## Curvature-enhanced coverage: from area change to the decay of roughness

A metal film grows into an electrolyte that lies above it. The surface is $y=h(x,t)$ and is uniform along the third direction. The unit normal $\mathbf n$ points into the electrolyte. The curvature $\kappa$ is counted positive in a valley, where $h_{xx}>0$. Subscripts $x$, $t$ and $u$ denote partial derivatives.

A catalyst sits on the surface with local coverage $\vartheta$, the fraction of a full layer. The model has four premises:

1. The surface advances along $\mathbf n$ with a speed $v(\vartheta)$ that depends on the local coverage alone.
2. The catalyst rides with the surface along $\mathbf n$ and does not slide or diffuse along it.
3. Exchange with the electrolyte and the deposit changes the coverage at a rate $S(\vartheta)$.
4. A steady flat front exists, with coverage $\theta$ such that $S(\theta)=0$.

For the flat front we write

$$V=v(\theta),\qquad v_1=\frac{dv}{d\vartheta}\Big|_{\theta},\qquad L=-\frac{dS}{d\vartheta}\Big|_{\theta}.$$

Thus $L$ is the rate at which a uniform deviation of the coverage relaxes when it is small.

### Problem 1. Coverage on a shrinking surface

Follow a surface point as it moves along the normal. Show that its coverage obeys

$$\frac{d\vartheta}{dt}=\kappa v\vartheta+S(\vartheta). \tag{1}$$

Check the sign with a round hole that fills inward.

**Solution.** Give each surface point a fixed label $u$, increasing with $x$, and let its position be $\mathbf r(u,t)$. Then $\mathbf r_t=v\mathbf n$. The length of surface per unit label is $g=|\mathbf r_u|$, and the unit tangent is $\mathbf t=\mathbf r_u/g$. Differentiation of $g^2=\mathbf r_u\cdot\mathbf r_u$ gives

$$g_t=\mathbf t\cdot(v\mathbf n)_u=v_u\,\mathbf t\cdot\mathbf n+v\,\mathbf t\cdot\mathbf n_u=v\,\mathbf t\cdot\mathbf n_u .$$

The term with $v_u$ vanishes because $\mathbf t\perp\mathbf n$, so the result also holds when the speed varies along the surface.

Let $\psi$ be the angle between the tangent and the $x$ axis. Then $\mathbf t=(\cos\psi,\sin\psi)$ and $\mathbf n=(-\sin\psi,\cos\psi)$, so that $\mathbf n_u=-\psi_u\mathbf t$. The curvature is the change of angle per length, $\psi_u=\kappa g$, which is positive in a valley. Hence

$$g_t=-\kappa v g .$$

A valley loses surface as it grows, and a ridge gains surface.

The amount of catalyst per unit label is proportional to $\vartheta g$. Exchange alone changes it, so $(\vartheta g)_t=gS$. Expanding the left side and dividing by $g$,

$$\vartheta_t\big|_u=-\vartheta\,\frac{g_t}{g}+S=\kappa v\vartheta+S,$$

which is (1).

For a round hole of radius $R$ that fills inward, $\kappa=1/R$ and $dR/dt=-v$. Without exchange, the catalyst on the wall is conserved and $\vartheta R$ is constant. Therefore $d\vartheta/dt=-(\vartheta/R)\,dR/dt=v\vartheta/R$, in agreement with (1).

### Problem 2. The equations at fixed position

Equation (1) follows a moving point. Convert it to a pair of equations for $h(x,t)$ and $\vartheta(x,t)$ at fixed $x$, and show that the pair conserves catalyst when $S=0$.

**Solution.** Set $q=\sqrt{1+h_x^2}$. The normal is $\mathbf n=(-h_x,1)/q$, so a surface point moves with

$$\frac{dx}{dt}=-\frac{v h_x}{q},\qquad \frac{dy}{dt}=\frac{v}{q}.$$

The point stays on the surface, so $dy/dt=h_t+h_x\,dx/dt$. Solving for $h_t$,

$$h_t=\frac{v}{q}+\frac{v h_x^2}{q}=vq. \tag{2}$$

The coverage seen by the moving point changes at the rate $\vartheta_t+\vartheta_x\,dx/dt$. The curvature is $\kappa=h_{xx}/q^3$, because $\tan\psi=h_x$ gives $\psi_x=h_{xx}/q^2$ and the length element is $q\,dx$. Equation (1) becomes

$$\vartheta_t=\frac{v\vartheta h_{xx}}{q^3}+\frac{v h_x\vartheta_x}{q}+S(\vartheta). \tag{3}$$

The catalyst per unit $x$ is proportional to $\vartheta q$. From (2), $q_t=h_x h_{xt}/q=h_x(vq)_x/q$, which expands to

$$q_t=h_xv_x+\frac{v h_x^2h_{xx}}{q^2}.$$

Combining this with (3),

$$(\vartheta q)_t=\frac{v\vartheta h_{xx}(1+h_x^2)}{q^2}+v h_x\vartheta_x+\vartheta h_xv_x+qS=(v\vartheta h_x)_x+qS .$$

For $S=0$ the right side is a derivative in $x$. Its integral over a period of a periodic surface is zero, so the total amount of catalyst is conserved. Growth moves catalyst from ridges toward valleys in the projection on $x$: the flux in the $x$ direction is $-v\vartheta h_x$, which points downhill for positive $v$ and $\vartheta$.

### Problem 3. Small ripples

Write $h=Vt+\eta(x,t)$ and $\vartheta=\theta+\varphi(x,t)$. Keep terms of first order in $\eta$, $\varphi$ and their derivatives, and find the equations for $\eta$ and $\varphi$.

**Solution.** Since $q=1+\eta_x^2/2+\dots$, the slope enters (2) at second order. The speed is $v=V+v_1\varphi+\dots$, so

$$\eta_t=v_1\varphi. \tag{4}$$

In (3), the first term is $V\theta\eta_{xx}$ to first order. The second term contains the product $\eta_x\varphi_x$ and drops out. The exchange term is $S=-L\varphi+\dots$, because $S(\theta)=0$. Hence

$$\varphi_t=V\theta\,\eta_{xx}-L\varphi. \tag{5}$$

The two equations form a feedback loop. In a valley $\eta_{xx}>0$, so for positive $V$ and $\theta$ the curvature term in (5) acts to raise the coverage. If $v_1>0$, a valley with coverage above $\theta$ grows faster than the mean front by (4).

Differentiate (4) in time and use (5) to eliminate $\varphi$:

$$\eta_{tt}+L\eta_t=c_s^2\,\eta_{xx},\qquad c_s^2=V v_1\theta. \tag{6}$$

For positive $V$, $v_1$, $\theta$ and $L$ this is a damped wave equation, and $c_s$ is a speed along the surface. The height has a second time derivative because the coverage stores the effect of earlier curvature.

### Problem 4. The dispersion relation

Let the ripple have wavenumber $k$ and depend on time as $e^{st}$. Find the equation for the growth exponent $s$ and its roots.

**Solution.** Insert $\eta=\hat\eta\,e^{st}\cos kx$ and $\varphi=\hat\varphi\,e^{st}\cos kx$ into (4) and (5):

$$s\begin{pmatrix}\hat\eta\\ \hat\varphi\end{pmatrix}=\begin{pmatrix}0&v_1\\-V\theta k^2&-L\end{pmatrix}\begin{pmatrix}\hat\eta\\ \hat\varphi\end{pmatrix}.$$

A nonzero amplitude requires the determinant of the matrix minus $s$ times the identity to vanish. This gives $(-s)(-L-s)+V v_1\theta k^2=0$, or

$$\boxed{\,s^2+Ls+V v_1\theta k^2=0\,} \tag{7}$$

With $\Omega^2=V v_1\theta k^2$, the roots are

$$s_\pm=-\frac L2\pm\sqrt{\frac{L^2}{4}-\Omega^2}. \tag{8}$$

### Problem 5. Which ripples decay, and how fast

Take $V$, $v_1$ and $\theta$ positive.

(a) Show that every ripple with $k\neq0$ decays if $L>0$.

(b) Find the wavelength that separates oscillating from monotonic modes.

(c) For fixed $\Omega$, find the $L$ that makes the slower mode decay fastest.

(d) State what changes if $v_1<0$.

**Solution.** (a) For $k\neq0$, $\Omega^2>0$. If $\Omega>L/2$, the roots are complex and both have real part $-L/2<0$. If $\Omega<L/2$, the square root in (8) is real and smaller than $L/2$, so both roots are negative. If $\Omega=L/2$, the double root is $-L/2$. The amplitude is then a linear function of time multiplied by $e^{-Lt/2}$, which also tends to zero. All ripples with $k\ne0$ therefore decay.

The condition $L>0$ matters: for $L=0$ the roots are $\pm i\Omega$, and the ripple oscillates without loss.

(b) The two regimes meet at $\Omega=L/2$. With $\Omega=c_sk$ and $k=2\pi/\lambda$, the dividing wavelength is

$$\lambda_c=\frac{4\pi c_s}{L}. \tag{9}$$

Ripples with $\lambda<\lambda_c$ oscillate as they decay. Their envelope decays at the rate $L/2$, independent of wavelength. Ripples with $\lambda>\lambda_c$ have two real decay rates, and the slower one is

$$m=\frac L2-\sqrt{\frac{L^2}{4}-\Omega^2}=\frac{\Omega^2}{L/2+\sqrt{L^2/4-\Omega^2}}. \tag{10}$$

As $k\to0$ this tends to $\Omega^2/L=(V v_1\theta/L)k^2$, the decay law of a diffusing height with diffusivity $V v_1\theta/L$.

(c) For $L<2\Omega$ the decay rate is $L/2$, which rises with $L$. For $L>2\Omega$ the slower rate is (10). Its denominator rises with $L$ while its numerator is fixed, so the rate falls. The maximum lies at $L=2\Omega$, where the rate equals $\Omega$. Weaker exchange leaves the oscillation poorly damped, and stronger exchange erases the coverage differences that drive the levelling.

(d) If $v_1<0$, the product of the roots, $V v_1\theta k^2$, is negative. The roots are then real and of opposite sign, so one mode grows. An adsorbate that slows growth makes the flat front unstable in this model.

### Problem 6. A ripple that starts with uniform coverage

At $t=0$ the surface has a ripple $\eta=a\cos kx$ with $a>0$, and the coverage is uniform, $\varphi=0$. Again $V$, $v_1$, $\theta$ and $L$ are positive. Find the amplitude $A(t)$ of the height ripple for $\Omega>L/2$. Determine when the surface first becomes flat and how far the ripple then inverts. Show that no inversion occurs for $\Omega<L/2$.

**Solution.** By (4), uniform coverage means $dA/dt=0$ at the start. With $\omega=\sqrt{\Omega^2-L^2/4}$, the combination of the two modes that satisfies both initial conditions is

$$A(t)=a\,e^{-Lt/2}\left(\cos\omega t+\frac{L}{2\omega}\sin\omega t\right). \tag{11}$$

Differentiation gives

$$\frac{dA}{dt}=-\frac{a\Omega^2}{\omega}\,e^{-Lt/2}\sin\omega t. \tag{12}$$

The surface is flat when $\tan\omega t=-2\omega/L$. The first positive solution is

$$t_1=\frac{1}{\omega}\left(\pi-\arctan\frac{2\omega}{L}\right). \tag{13}$$

At that time $\sin\omega t_1=\omega/\Omega$. From (4) and (12), the coverage amplitude is

$$\hat\varphi(t_1)=-\frac{a\Omega}{v_1}e^{-Lt_1/2}. \tag{14}$$

The height is uniform but the coverage is not. The former valleys still carry more catalyst than the former ridges, so they rise above them. By (12), the inversion continues until $\omega t=\pi$, where

$$A=-a\,e^{-\pi L/(2\omega)}. \tag{15}$$

The bracket in (11) has magnitude at most $\sqrt{1+L^2/(4\omega^2)}=\Omega/\omega$. The ripple therefore stays within the envelope

$$|A(t)|\le a\,\frac{\Omega}{\omega}\,e^{-Lt/2}. \tag{16}$$

For $\Omega<L/2$, let $m$ and $p$ be the slower and faster decay rates, $0<m<p$. The same initial conditions give

$$A(t)=a\,\frac{p\,e^{-mt}-m\,e^{-pt}}{p-m}.$$

Since $p>m$ and $e^{-mt}\ge e^{-pt}$ for $t\ge0$, the numerator is positive at all these times. The ridge remains a ridge while it decays.

### Problem 7. Lead-catalysed gold with a ripple of 500 nm wavelength

Model a gold film whose growth is catalysed by adsorbed lead. Assume the speed law $v=v_0+v_1\vartheta$, with assumed values $v_0=$ 0.2 nm/s and $v_1=$ 4 nm/s. Assume the exchange law $S=k_a(1-\vartheta)-k_d\vartheta$, with assumed rates $k_a=$ 0.003 s$^{-1}$ and $k_d=$ 0.007 s$^{-1}$. The initial ripple has an assumed amplitude $a=$ 5 nm, and the lead coverage is initially uniform at its steady value.

(a) Find the growth exponents.

(b) Find the deposited thickness at which the surface first becomes flat, and the largest inverted amplitude.

(c) Find a thickness beyond which the ripple stays within one tenth of its initial amplitude.

(d) Compare with a ripple of 4000 nm wavelength, and find the relaxation rate that would damp the 500 nm ripple fastest.

**Solution.** The results below belong to this model, since its kinetic parameters are assumed.

(a) Setting $S=0$ gives $\theta=k_a/(k_a+k_d)=$ 0.300. The slope of $S$ gives $L=k_a+k_d=$ 0.0100 s$^{-1}$. The speed of the flat front is $V=v_0+v_1\theta=$ 1.40 nm/s.

The wavenumber is $k=2\pi/\lambda=$ 0.0126 nm$^{-1}$, and $\Omega=k\sqrt{V v_1\theta}=$ 0.0163 s$^{-1}$. This exceeds $L/2=$ 0.00500 s$^{-1}$, so the ripple oscillates as it decays. Equation (8) gives $s_\pm=-L/2\pm i\omega$, with $\omega=$ 0.0155 s$^{-1}$.

(b) Equation (13) gives $t_1=$ 121 s. The mean thickness deposited by then is $Vt_1=$ 170 nm. The height is flat at this moment, but by (14) the coverage at the former crests differs from $\theta$ by −0.0111, and at the former troughs by the opposite amount. The ripple then inverts. By (15) the inverted amplitude reaches 1.82 nm, a fraction 0.363 of the initial one.

The linear equations require small slopes and small relative changes of coverage. The initial slope amplitude is $ak=$ 0.0628, and (16) keeps later slopes below $ak\,\Omega/\omega=$ 0.0660. By (4) and (12), the coverage amplitude stays below $a\Omega^2/(v_1\omega)$, which is 0.0713 of $\theta$. All three ratios are below one tenth.

(c) Set the envelope (16) equal to $a/10$:

$$t_{10}=\frac{2}{L}\ln\frac{10\,\Omega}{\omega}.$$

This is 470 s, or a deposited thickness of 659 nm. Beyond it the amplitude stays below one tenth of its initial value, whatever the phase of the oscillation.

(d) The dividing wavelength (9) is $\lambda_c=$ 1630 nm. The ripples compare as follows.

| Wavelength (nm) | Type of decay | Slowest decay rate (s$^{-1}$) | Thickness deposited in one decay time (nm) |
|---|---|---|---|
| 500 | oscillating | 0.00500 | 280 |
| 4000 | monotonic | 4.33 × 10⁻⁴ | 3230 |

The decay time is the inverse of the listed rate. The longer ripple needs more deposit because its smaller curvature builds up smaller coverage differences, which exchange continually erases.

The plot below shows the amplitude $A$ of both ripples against the deposited thickness $Vt$, for the same initial amplitude $a=$ 5 nm, initially uniform coverage and $L=$ 0.0100 s$^{-1}$. The 500 nm ripple passes through zero and inverts while it stays within the envelope (16). The 4000 nm ripple never changes sign and keeps most of its amplitude over the thickness shown.

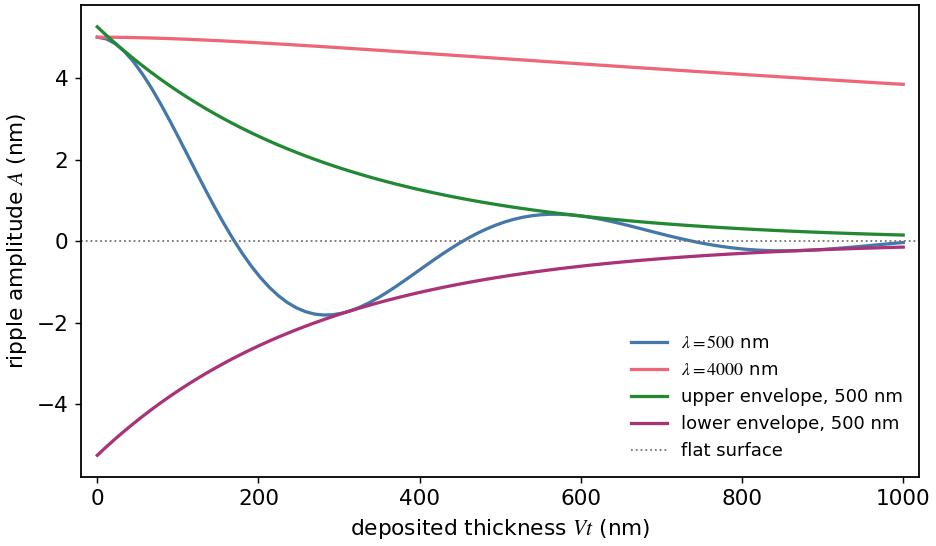

By part (c) of Problem 5, the 500 nm ripple is damped fastest at $L=2\Omega=$ 0.0326 s$^{-1}$. Multiplying $k_a$ and $k_d$ by the common factor 3.26 achieves this without changing $\theta$, $V$ or $v_1$. The decay rate then rises from $L/2$ to $\Omega$, by the same factor.